## Worked problem: flipping auxiliary fields on a square lattice

### Problem

The half-filled Hubbard model

$$H=\sum_{jj'\sigma}K_{jj'}c^\dagger_{j\sigma}c_{j'\sigma}+U\sum_j\left(n_{j\uparrow}-\tfrac12\right)\left(n_{j\downarrow}-\tfrac12\right)$$

is placed on a periodic 16 × 16 square lattice with $N$ = 256 sites. Here $K_{jj'}=-t$ for nearest neighbours and zero otherwise, and $\sigma=\pm1$ labels the spin. The assumed model parameters are $t$ = 0.25 eV and $U$ = 1 eV. The temperature is fixed by $\beta t$ = 10, and $\beta$ is divided into $L$ = 100 slices of length $\Delta\tau$.

On each slice, factor $e^{-\Delta\tau H}$ into an interaction part and a hopping part (Trotter splitting), and decouple each site by

$$e^{-\Delta\tau U(n_\uparrow-\frac12)(n_\downarrow-\frac12)}=\tfrac12e^{-U\Delta\tau/4}\sum_{s=\pm1}e^{\lambda s(n_\uparrow-n_\downarrow)},\qquad\cosh\lambda=e^{U\Delta\tau/2},$$

with $\lambda>0$. The fermion trace gives a field configuration $\{s_{jl}\}$ the weight

$$W\propto\prod_\sigma\det\left(1+B^\sigma_L\cdots B^\sigma_1\right),\qquad B^\sigma_l=e^{\sigma\lambda S_l}\,e^{-\Delta\tau K},$$

where $S_l=\mathrm{diag}(s_{1l},\dots,s_{Nl})$. A flip is accepted with the Metropolis probability $\min(1,|\rho|)$, where $\rho=W'/W$. Take the determinants to be nonzero and the arithmetic to be free of rounding.

1. Derive the determinant ratio and the Green function update for one flip, the passage to the next slice, and the combined update for $k$ flips.
2. Start from the staggered field $s_{jl}=\eta_j=(-1)^{j_x+j_y}$ on all slices. Find $\rho$ for flipping site 1, at $(0,0)$, on slice $l$. With that flip accepted, find $\rho$ for its neighbour, site 2 at $(1,0)$, on the same slice.
3. With site 1 alone flipped on slice $l$, find $\rho$ for flipping site 1 on slice $l+1$.
4. Find the cost of a sweep through all $NL$ fields, with immediate and with delayed updates, counting the terms of order $N^3$ per slice. Use an assumed accepted fraction $p$ = 0.5 and assumed speeds of $\nu_1$ = 5 × 10⁹ operations per second for rank-one updates and $\nu_2$ = 5 × 10¹⁰ operations per second for matrix products.

### Solution

**1. Update formulas.** Suppress the spin index and define

$$A_l=B_l\cdots B_1B_L\cdots B_{l+1},\qquad M_l=1+A_l,\qquad G(l)=M_l^{-1}.$$

By Sylvester's identity, $\det(1+EF)=\det(1+FE)$, the determinant of $M_l$ is the same for every $l$. The matrix $G(l)$ is the equal-time Green function $\langle c_jc^\dagger_{j'}\rangle$ in the given field.

Reversing $s_{il}$ changes one diagonal entry of the leftmost factor of $A_l$. With $e_i$ the unit column vector of site $i$, and $s_{il}$ the value before the flip,

$$B_l'=\left(1+\Delta_ie_ie_i^T\right)B_l,\qquad\Delta_i=e^{-2\sigma\lambda s_{il}}-1.$$

Since $A_l=(1-G)M_l$,

$$M_l'=M_l+\Delta_ie_ie_i^TA_l=\left[1+\Delta_ie_iz^T\right]M_l,\qquad z^T=e_i^T(1-G).$$

Sylvester's identity reduces the determinant of the bracket to the number $1+\Delta_iz^Te_i$. The ratio for one spin is therefore

$$R=\frac{\det M_l'}{\det M_l}=1+\Delta_i(1-G_{ii}),\qquad\rho=R^\uparrow R^\downarrow.\tag{1}$$

The inverse of the bracket is $1-(\Delta_i/R)e_iz^T$, as multiplication confirms. Multiplying it by $G$ from the left gives

$$G'_{jj'}=G_{jj'}-\frac{\Delta_i}{R}\,G_{ji}\left(\delta_{ij'}-G_{ij'}\right).\tag{2}$$

The cyclic products obey $A_{l+1}=B_{l+1}A_lB_{l+1}^{-1}$, which yields the wrapping formula

$$G(l+1)=B_{l+1}\,G(l)\,B_{l+1}^{-1}.\tag{3}$$

For $k$ flips at distinct sites of one slice, collect their unit vectors in the $N\times k$ matrix $P$ and their $\Delta_i$ in the diagonal $k\times k$ matrix $D$. Then $M_l'=[1+PDP^T(1-G)]M_l$. With the $k\times k$ matrix $\Gamma=D^{-1}+1-P^TGP$, the Sylvester and Woodbury identities give

$$R_{(k)}=\det(D\Gamma),\qquad G'=G-(GP)\left[\Gamma^{-1}P^T(1-G)\right].\tag{4}$$

For $k=1$, $\Gamma=R/\Delta_i$, and (4) reduces to (1) and (2).

**2. Two flips on one slice.** The data give $\beta$ = 40 eV⁻¹, or $T$ = 290 K, and $\Delta\tau$ = 0.400 eV⁻¹. The energy units cancel in $t\Delta\tau$ = 0.100 and $U\Delta\tau$ = 0.400, so $\lambda$ = 0.6537 and all the matrices $B$ and $G$ are dimensionless.

In the staggered field every slice has the same matrix $B=e^{\sigma\lambda S}e^{-X}$, with $S=\mathrm{diag}(\eta_j)$ and $X=\Delta\tau K$. Hopping connects opposite sublattices, so $SX=-XS$. It follows that $B^{\pm1}=C\pm Y$, where

$$C=\cosh\lambda\cosh X,\qquad Y=\sigma\sinh\lambda\;S\cosh X-e^{\sigma\lambda S}\sinh X.$$

With the lattice spacing as unit of length, $q_x$ and $q_y$ run over the multiples of $2\pi/\sqrt N$ in the Brillouin zone. The eigenvalues of $X$ and $C$ are

$$x_q=-2t\Delta\tau(\cos q_x+\cos q_y),\qquad\cosh\theta_q=\cosh\lambda\cosh x_q.$$

The matrix $B$ is similar to the positive definite symmetric matrix $e^{-X/2}e^{\sigma\lambda S}e^{-X/2}$, so it can be diagonalised. Its eigenvalues are $e^{\pm\theta_q}$, and those of $Y$ are $\pm\sinh\theta_q$. From $(1+e^{\pm L\theta})^{-1}=\frac12[1\mp\tanh(L\theta/2)]$,

$$G=(1+B^L)^{-1}=\tfrac12(1-fY),\qquad f_q=\frac{\tanh(L\theta_q/2)}{\sinh\theta_q},$$

where $f$ is the even function of $X$ with eigenvalues $f_q$. Even functions of $X$ connect sites of the same sublattice, and odd functions connect opposite sublattices. Writing $\langle\cdots\rangle_q=N^{-1}\sum_q(\cdots)$, we obtain

$$G_{jj}=\tfrac12(1-\sigma\eta_jm),\qquad G_{12}=-\tfrac12e^{\sigma\lambda}w,\qquad G_{21}=-\tfrac12e^{-\sigma\lambda}w,$$

$$m=\sinh\lambda\,\langle f\cosh x\rangle_q,\qquad w=-\langle f\sinh x\cos q_x\rangle_q.$$

The sums over the 256 wave vectors give $m$ = 0.9658 and $w$ = 0.1283.

Inserting $G_{jj}$ in (1) gives, for a flip at site $j$,

$$R^\sigma=e^{-\sigma\lambda\eta_j}\,r,\qquad r=\cosh\lambda-m\sinh\lambda.\tag{5}$$

Here $r$ = 0.5441, and the first flip has $\rho_1=r^2$ = **0.296**.

For this flip $\Delta_1/R_1=-2\sigma\sinh\lambda/r$. Equation (2) changes the diagonal element at the neighbour to

$$G'_{22}=G_{22}+\frac{\Delta_1}{R_1}G_{21}G_{12}=\tfrac12(1+\sigma m_2),\qquad m_2=m-\frac{w^2\sinh\lambda}{r}.$$

The second ratio $R_2$ thus has the form (5), with $m$ replaced by $m_2$ = 0.9446.

| Quantity | Spin up | Spin down |
|---|---|---|
| $\Delta_1$ | −0.7295 | 2.697 |
| $G_{11}$ | 0.01711 | 0.9829 |
| $R_1$ | 0.2830 | 1.046 |
| $G_{22}$ | 0.9829 | 0.01711 |
| $G'_{22}$ | 0.9723 | 0.02772 |
| $\Delta_2$ | 2.697 | −0.7295 |
| $R_2$ | 1.075 | 0.2907 |

The second flip has $\rho_2=(r+w^2\sinh^2\lambda/r)^2$ = **0.312**.

Equation (4) treats both flips without forming $G'$. Since $\Delta_1\Delta_2=-4\sinh^2\lambda$, each spin has

$$R_{(2)}=r^2-\Delta_1\Delta_2G_{12}G_{21}=r^2+w^2\sinh^2\lambda.$$

The joint weight ratio is $R_{(2)}^2$ = 0.0925, equal to $\rho_1\rho_2$.

**3. Wrapping.** Slice $l+1$ still carries $B$, which commutes with the original $G$. Applying (3) to the updated matrix (2) gives

$$G_{11}(l+1)=G_{11}-\frac{\Delta_1}{R_1}\,(BG)_{11}\left[(1-G)B^{-1}\right]_{11}.$$

Because $Y^2=C^2-1$, the matrices $BG$ and $(1-G)B^{-1}$ equal $\frac12[C-f(C^2-1)\pm(1-fC)Y]$, with the upper and lower sign respectively. Their diagonal elements at site 1 are $\frac12(u\pm\sigma v)$, where

$$u=\langle\cosh\theta-f\sinh^2\theta\rangle_q,\qquad v=\sinh\lambda\,\langle(1-f\cosh\theta)\cosh x\rangle_q.$$

Hence

$$G_{11}(l+1)=\tfrac12(1-\sigma m_3),\qquad m_3=m-\frac{(u^2-v^2)\sinh\lambda}{r}.$$

The sums give $u$ = 0.5036 and $v$ = −0.4870, so $m_3$ = 0.9446. By (5), $\rho_3=(\cosh\lambda-m_3\sinh\lambda)^2$ = **0.312**.

All three ratios lie between 0 and 1 and are therefore the acceptance probabilities. Both $\rho_2$ and $\rho_3$ exceed $\rho_1$: in this configuration, one reversed field makes the reversal of its neighbour more probable, in space and in imaginary time.

**4. Cost of a sweep.** Count each multiplication and each addition as one operation. The ratio (1) takes a number of operations independent of $N$. An accepted flip adds an outer product to $G$, at $2N^2$ operations per spin. A wrap with dense matrices takes two products, or $4N^3$ operations per spin. A sweep contains $pNL$ accepted flips and $L$ wraps, so for both spins

$$n_{\rm up}=4pN^3L,\qquad n_{\rm wrap}=8N^3L,\qquad n_{\rm up}+n_{\rm wrap}=4(p+2)\,N^3\frac{\beta}{\Delta\tau}.$$

The cost is $O(N^3\beta/\Delta\tau)$. Here $n_{\rm up}$ = 3.36 × 10⁹ and $n_{\rm wrap}$ = 1.34 × 10¹⁰. With immediate updates a sweep of the model takes $n_{\rm up}/\nu_1+n_{\rm wrap}/\nu_2$ = **0.940 s**.

With delayed updates, $G$ is left unchanged until $k$ flips have been accepted or the slice ends. Each proposal needs one diagonal element of (4), at $O(k^2)$ operations. Each acceptance enlarges $\Gamma^{-1}$ by a row and a column through block inversion, also at $O(k^2)$. Forming the square bracket in (4) costs $O(Nk^2)$ per block. At fixed $k$ these steps add $O(Nk^2+N^2k)$ per slice and do not enter the $N^3$ term.

The remaining product of an $N\times k$ and a $k\times N$ matrix takes $2N^2k$ operations, the same as $k$ rank-one updates, but it runs at the speed $\nu_2$. The sweep then takes $(n_{\rm up}+n_{\rm wrap})/\nu_2$ = **0.336 s**, shorter by a factor of 2.8 for the assumed speeds.

How much does delaying the updates save at other accepted fractions? The plot shows the time per sweep against $p$ for $N$ = 256 and $L$ = 100 at the assumed speeds: both times rise linearly from the 0.268 s spent on the wraps, but the slope for immediate updates is $\nu_2/\nu_1$ = 10 times as large. The gain therefore vanishes when flips are rarely accepted and reaches a factor of 4.0 at $p=1$.

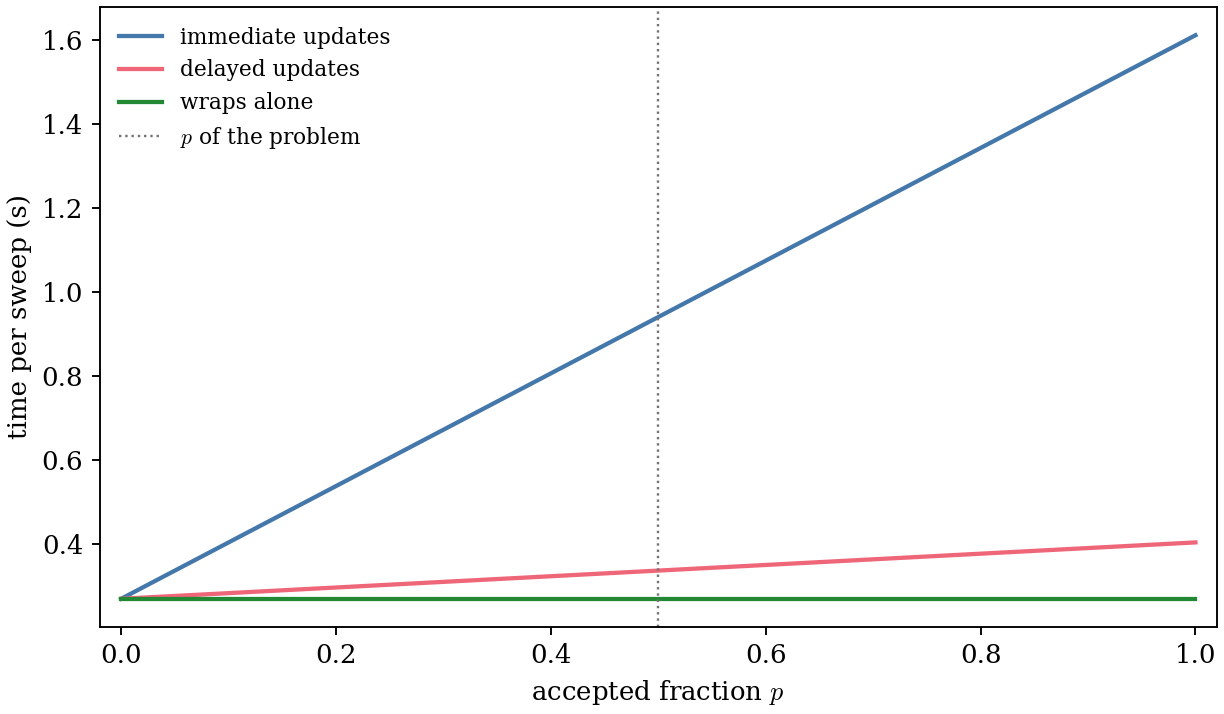

